# Lagrange–Legendre mesh R-matrix elements

## Conventions and result

I work on $0\le r\le a$ for an s-wave and divide the Schrödinger equation by $\hbar^2/2m$. The kinetic operator is then $-d^2/dr^2$, the energy is $k^2$, and $V$ is the potential energy times $2m/\hbar^2$. The Bloch operator is $\mathcal L=\delta(r-a)\,d/dr$, with the full weight of the delta function counted at $r=a$:
$$\int_0^a f\,\mathcal L g\,dr=f(a)\,g'(a).$$

With $x=r/a$ I write $p_n(x)=P_n(2x-1)$, $p=p_N$, $w(x)=x(1-x)$ and $\Lambda=N(N+1)$. The zeros of $p$ are $x_1<\dots<x_N$, all in $(0,1)$. A subscript $i$ on $w$, $p'$, $p''$, $p'''$ means the value at $x_i$. The basis functions are
$$f_i(r)=(-1)^{N+i}\,\frac{r}{ax_i}\,\sqrt{ax_i(1-x_i)}\;\frac{P_N(2r/a-1)}{r-ax_i}.$$

The claim has three parts. First, $V_{ij}=V(ax_i)\,\delta_{ij}$ and $\langle f_i|f_j\rangle=\delta_{ij}$ in the mesh approximation. Second, $T_{ij}=\langle f_i|-d^2/dr^2+\mathcal L|f_j\rangle$ is, without approximation,
$$T_{ii}=\frac{(4N^2+4N+3)\,x_i(1-x_i)-6x_i+1}{3a^2x_i^2(1-x_i)^2},$$
$$T_{ij}=\frac{(-1)^{i+j}}{a^2\sqrt{x_ix_j(1-x_i)(1-x_j)}}\left[N^2+N+1+\frac{x_i+x_j-2x_ix_j}{(x_i-x_j)^2}-\frac1{1-x_i}-\frac1{1-x_j}\right]\quad(i\ne j).$$
Third, $f_i(a)^2=1/[a\,x_i(1-x_i)]$.

To remove $a$, I set $f_i(r)=a^{-1/2}\varphi_i(x)$, $e_i=(-1)^{N+i}$ and $c_i=e_i\sqrt{(1-x_i)/x_i}$. Then
$$\varphi_i(x)=c_i\,\frac{x\,p(x)}{x-x_i},\qquad T_{ij}=\frac{\tau_{ij}}{a^2},\qquad \tau_{ij}=\varphi_i(1)\varphi_j'(1)-\int_0^1\varphi_i\varphi_j''\,dx.$$
Since $p(1)=1$, I get $\varphi_i(1)=e_i/\sqrt{w_i}$, which proves the third part.

Legendre's equation reads $(wp')'=-\Lambda p$. At a zero of $p$, the equation and its first derivative give, with $u_i=1-2x_i$,
$$p_i''=-\frac{u_i}{w_i}\,p_i',\qquad p_i'''=\frac{p_i'}{w_i}\left[\frac{2u_i^2}{w_i}-\Lambda+2\right].\tag{1}$$
At $x=1$ it gives $p'(1)=\Lambda$.

## Route 1: Gauss quadrature on the second derivative

**Weights.** The $N$-point Gauss rule on $(0,1)$, with weights $\lambda_k$ at $x_k$, integrates every polynomial of degree at most $2N-1$ exactly. I integrate the identity
$$\left(\frac{p^2}{x-x_i}\right)'=\frac{2pp'}{x-x_i}-\frac{p^2}{(x-x_i)^2}.$$
Because $p(0)^2=p(1)^2=1$, the left side gives $1/(1-x_i)+1/x_i=1/w_i$. Both terms on the right have degree $2N-2$, and the rule gives $2\lambda_ip_i'^2-\lambda_ip_i'^2$. Hence
$$\lambda_i=\frac{1}{w_i\,p_i'^2}.$$

The zeros are simple and $p(1)>0$, so $p_i'$ has the sign $e_i$. It follows that
$$\varphi_i(x_k)=\lambda_i^{-1/2}\delta_{ik},\qquad \sqrt{\lambda_i}\,p_i'=\frac{e_i}{\sqrt{w_i}}.$$

**Potential and overlap.** The quadrature gives
$$\int_0^1\varphi_iV(ax)\varphi_j\,dx\;\to\;\sum_k\lambda_k\varphi_i(x_k)V(ax_k)\varphi_j(x_k)=V(ax_i)\,\delta_{ij}.$$
Setting $V=1$ gives the mesh overlap $\delta_{ij}$.

**Surface term.** The logarithmic derivative of $\varphi_j$ at $x=1$ is $1+\Lambda-1/(1-x_j)$, so
$$\varphi_i(1)\varphi_j'(1)=\frac{e_ie_j}{\sqrt{w_iw_j}}\left[\Lambda+1-\frac1{1-x_j}\right].$$

**Off-diagonal volume term.** The integrand $\varphi_i\varphi_j''$ has degree at most $2N-2$, so its quadrature is exact and equals $\sqrt{\lambda_i}\,\varphi_j''(x_i)$. With $d=x_i-x_j$, differentiating $xp/(x-x_j)$ twice and using (1) gives
$$\varphi_j''(x_i)=c_j\left[\frac{x_ip_i''+2p_i'}{d}-\frac{2x_ip_i'}{d^2}\right]=c_jp_i'\left[\frac1{(1-x_i)d}-\frac{2x_i}{d^2}\right].$$
Since $c_j=e_j(1-x_j)/\sqrt{w_j}$,
$$-\int_0^1\varphi_i\varphi_j''\,dx=\frac{e_ie_j}{\sqrt{w_iw_j}}\,(1-x_j)\left[\frac{2x_i}{d^2}-\frac1{(1-x_i)d}\right].$$
Writing $1-x_j=(1-x_i)+d$ in the second product, I find
$$(1-x_j)\left[\frac{2x_i}{d^2}-\frac1{(1-x_i)d}\right]=\frac{2x_i(1-x_j)-d}{d^2}-\frac1{1-x_i}=\frac{x_i+x_j-2x_ix_j}{d^2}-\frac1{1-x_i}.$$
Adding the surface term gives the stated off-diagonal element, because $e_ie_j=(-1)^{i+j}$.

**Diagonal.** The Taylor series of $p/(x-x_i)$ about $x_i$ starts with $p_i'+\tfrac12p_i''(x-x_i)+\tfrac16p_i'''(x-x_i)^2$. Therefore $\varphi_i''(x_i)=c_i\left[\tfrac13x_ip_i'''+p_i''\right]$, and (1) gives
$$-\sqrt{\lambda_i}\,\varphi_i''(x_i)=\frac1{w_i}\left[\frac{\Lambda-2}{3}-\frac{2u_i^2}{3w_i}+\frac{u_i}{x_i}\right].$$
I add the surface term and use $u_i^2=1-4w_i$, $u_i/x_i=1/x_i-2$ and $1/x_i-1/(1-x_i)=u_i/w_i$:
$$\tau_{ii}=\frac1{w_i}\left[\frac{4\Lambda+3}{3}+\frac{1-6x_i}{3w_i}\right].$$
This is the stated diagonal element.

## Route 2: Legendre modes of the first derivative

Here I use no quadrature and no second derivative of the basis functions. Integrating by parts with $\varphi_i(0)=0$ cancels the surface term:
$$\tau_{ij}=\int_0^1\varphi_i'\varphi_j'\,dx.$$

**Kernel.** The polynomials $\sqrt{2n+1}\,p_n$ are orthonormal on $(0,1)$. Let
$$K(x,y)=\sum_{n=0}^{N-1}(2n+1)\,p_n(x)\,p_n(y).$$
It reproduces polynomials $g$ of degree at most $N-1$: $\int_0^1K(x,y)g(x)\,dx=g(y)$. The Christoffel–Darboux formula is
$$K(x,y)=\frac N2\,\frac{p(x)p_{N-1}(y)-p_{N-1}(x)p(y)}{x-y}.$$
Inserting the Legendre relation $Np_{N-1}=2wp'+N(2x-1)p$, I obtain
$$K(x,y)=\frac{F(x,y)}{x-y}-N\,p(x)p(y),\qquad F=w(y)p(x)p'(y)-w(x)p'(x)p(y).\tag{2}$$
Setting $y=x_i$ gives $K(x,x_i)=w_ip_i'\,p(x)/(x-x_i)$.

**Potential and overlap.** I define
$$\chi_i(x)=e_i\sqrt{w_i}\,\frac{p(x)}{x-x_i}=\frac{e_i}{\sqrt{w_i}\,p_i'}\,K(x,x_i),\qquad \varphi_i=\frac{x}{x_i}\,\chi_i.$$
The reproducing property gives $\int_0^1\chi_i\chi_j\,dx=\delta_{ij}$, since $K(x_i,x_j)=w_ip_i'^2\delta_{ij}$. Let $X$ be multiplication by $x$ followed by projection onto degree at most $N-1$. The product $(x-x_i)\chi_i$ is proportional to $p$, which is orthogonal to that space, so $X\chi_i=x_i\chi_i$. The potential element is
$$\int_0^1\varphi_iV(ax)\varphi_j\,dx=\frac1{x_ix_j}\int_0^1\chi_i\,g(x)\,\chi_j\,dx,\qquad g(x)=x^2V(ax).$$
Replacing multiplication by $g(x)$ with the operator $g(X)$ gives $V(ax_i)\,\delta_{ij}$, and $V=1$ gives the mesh overlap.

**Modes.** For $n\le N-1$, integration by parts gives
$$\int_0^1p_n\varphi_i'\,dx=\varphi_i(1)-\int_0^1p_n'\varphi_i\,dx=\frac{e_i}{\sqrt{w_i}}\left[1-\frac{p_n'(x_i)}{p_i'}\right].$$
The last integral follows from the reproducing property applied to $xp_n'$, whose degree is at most $N-1$. Since $\varphi_i'$ also has degree $N-1$, Parseval's relation gives
$$\tau_{ij}=\frac{e_ie_j}{\sqrt{w_iw_j}}\,B_{ij},\qquad B_{ij}=\sum_{n=0}^{N-1}(2n+1)\left[1-\frac{p_n'(x_i)}{p_i'}\right]\left[1-\frac{p_n'(x_j)}{p_j'}\right].$$
Expanding the product and using $\sum_{n=0}^{N-1}(2n+1)=N^2$,
$$B_{ij}=N^2-\frac{\partial_yK(1,x_i)}{p_i'}-\frac{\partial_yK(1,x_j)}{p_j'}+\frac{\partial_x\partial_yK(x_i,x_j)}{p_i'p_j'}.$$

**Edge sums.** From (2), $K(1,y)=yp'(y)-Np(y)$. Differentiating and using (1),
$$\frac{\partial_yK(1,x_i)}{p_i'}=1-\frac{u_i}{1-x_i}-N=\frac1{1-x_i}-1-N.$$

**Off-diagonal.** Legendre's equation gives
$$F_x=w(y)p'(x)p'(y)+\Lambda p(x)p(y),\qquad F_y=-w(x)p'(x)p'(y)-\Lambda p(x)p(y).$$
At two different zeros, $F=F_{xy}=0$, so $\partial_x\partial_y[F/(x-y)]=(F_x-F_y)/(x-y)^2$ and
$$\frac{\partial_x\partial_yK(x_i,x_j)}{p_i'p_j'}=\frac{w_i+w_j}{(x_i-x_j)^2}-N=\frac{x_i+x_j-2x_ix_j}{(x_i-x_j)^2}-1-N.$$
Adding the pieces, the constants are $N^2+2(N+1)-1-N=N^2+N+1$, and $B_{ij}$ is the stated bracket.

**Diagonal.** Let $F=(x-y)G$. At $x=y$, differentiation gives $F_{xxx}=3G_{xx}$ and $F_{xxy}=2G_{xy}-G_{xx}$, so $G_{xy}=\tfrac12F_{xxy}+\tfrac16F_{xxx}$. At $x=y=x_i$ the expression for $F_x$ yields $F_{xxy}=\Lambda p_i'^2$ and $F_{xxx}=w_ip_i'p_i'''$. With (1),
$$\frac{\partial_x\partial_yK(x_i,x_i)}{p_i'^2}=\frac\Lambda2+\frac16\left[\frac{2u_i^2}{w_i}-\Lambda+2\right]-N=\frac\Lambda3-1+\frac1{3w_i}-N.$$
Therefore
$$B_{ii}=\frac{4\Lambda}{3}+1-\frac2{1-x_i}+\frac1{3w_i}=\frac{(4\Lambda+3)w_i+1-6x_i}{3w_i},$$
and $\tau_{ii}=B_{ii}/w_i$ is the element found by Route 1.

## Free s-wave with three to five mesh points

I define $R=u(a)/[a\,u'(a)]$. Adding $\mathcal Lu$ to both sides of the radial equation gives
$$\left(-\frac{d^2}{dr^2}+\mathcal L+V-k^2\right)u=\mathcal Lu.$$
I expand $u$ in the $f_j$ and project on $f_i$. With the mesh overlap,
$$R=\frac1a\sum_{ij}f_i(a)\,\left[(T+V-k^2)^{-1}\right]_{ij}f_j(a).$$
For $V=0$ the regular solution is $\sin kr$, so the target is $\tan(ka)/(ka)$.

At $k=0$ the solution $u=r$ lies in the basis and $T$ is exact, so the formula gives $R=1$ for every $N$.

The mesh overlap differs from the true one. The product $\varphi_i\varphi_j-c_ic_jp^2$ has degree at most $2N-1$, because the leading terms cancel. Its Gauss sum is $\delta_{ij}$, and $\int_0^1p^2dx=1/(2N+1)$. Hence the true overlap is
$$S_{ij}=\delta_{ij}+\frac{c_ic_j}{2N+1}.$$
Replacing $k^2\delta_{ij}$ by $k^2S_{ij}$ in the free problem removes the quadrature error and leaves the error of the finite polynomial space.

For numbers I take an electron in a flat, isotropic, parabolic conduction band of a model semiconductor. The assumed effective mass is 0.3 free-electron masses, the energy is 50 meV and the channel radius is 2 nm. Then $ka=$ 1.2549, which is below $\pi/2$, and $\tan(ka)/(ka)=$ 2.4382061. The deviations below are $R/[\tan(ka)/(ka)]-1$.

| $N$ | mesh $R$ | deviation, mesh overlap | deviation, true overlap |
|---|---|---|---|
| 3 | 2.4378288 | −1.5 × 10⁻⁴ | −5.4 × 10⁻⁵ |
| 4 | 2.4382037 | −9.8 × 10⁻⁷ | −6.5 × 10⁻⁷ |
| 5 | 2.4382061 | −3.9 × 10⁻⁹ | −1.4 × 10⁻⁹ |

The magnitude of the mesh deviation falls at each step from $N=3$ to $N=5$.

The energy is varied at a fixed channel radius of 2 nm and an effective mass of 0.3 free-electron masses, with $ka$ kept below $\pi/2$; the curves show the magnitude of the deviation with the mesh overlap. It grows with energy for each $N$, and across the plotted range each added mesh point lowers it.

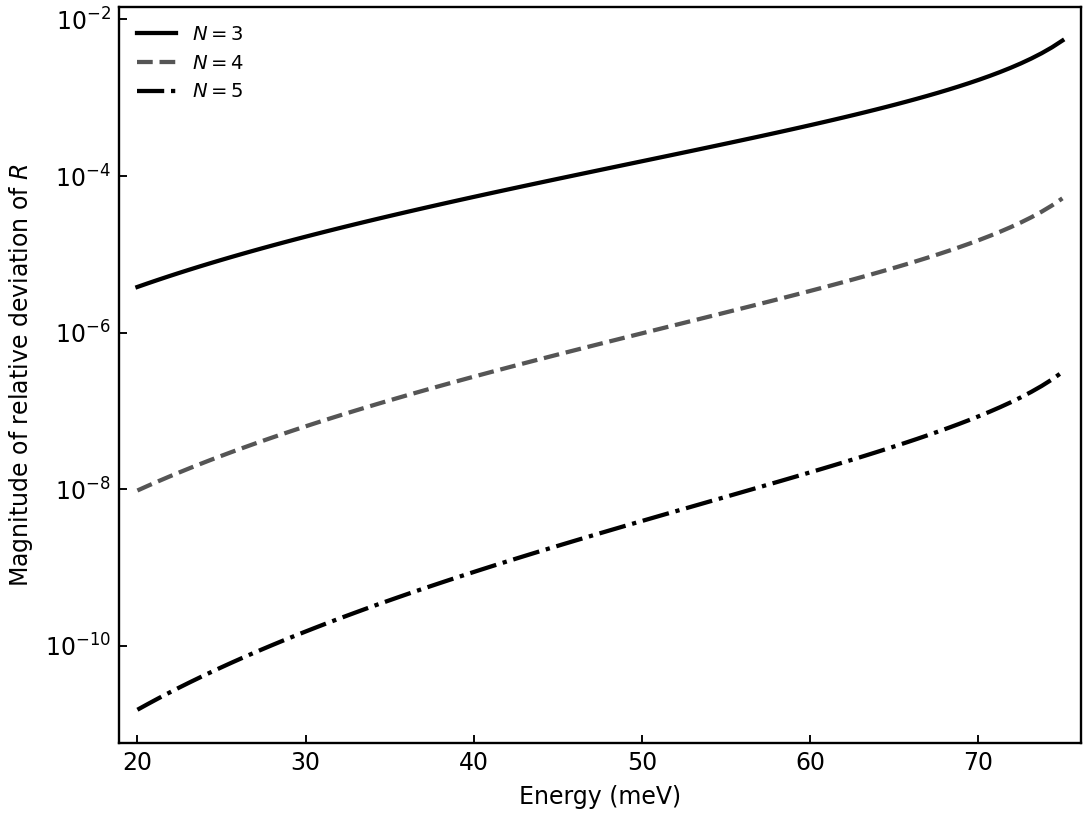

## What each route assumes

**Both routes** use the same real polynomial basis with $f_i(0)=0$, Legendre's equation at the mesh points, and the Bloch operator with zero boundary parameter at $r=a$.

**Route 1** assumes the Gauss theorem for degree at most $2N-1$. The kinetic integrand satisfies that condition, and the surface term is evaluated directly, so $T_{ij}$ is exact. Applying the same rule to the potential and the overlap is an approximation; for the overlap its error is $-c_ic_j/(2N+1)$.

**Route 2** assumes the orthogonality and completeness of $p_0,\dots,p_{N-1}$ for polynomials of degree at most $N-1$, together with the Christoffel–Darboux formula. These give $T_{ij}$ without approximation. The diagonal potential and overlap require a separate premise: multiplication by $x^2V(ax)$ is replaced by the same function of the projected coordinate $X$. This premise gives the same matrices as the quadrature in Route 1.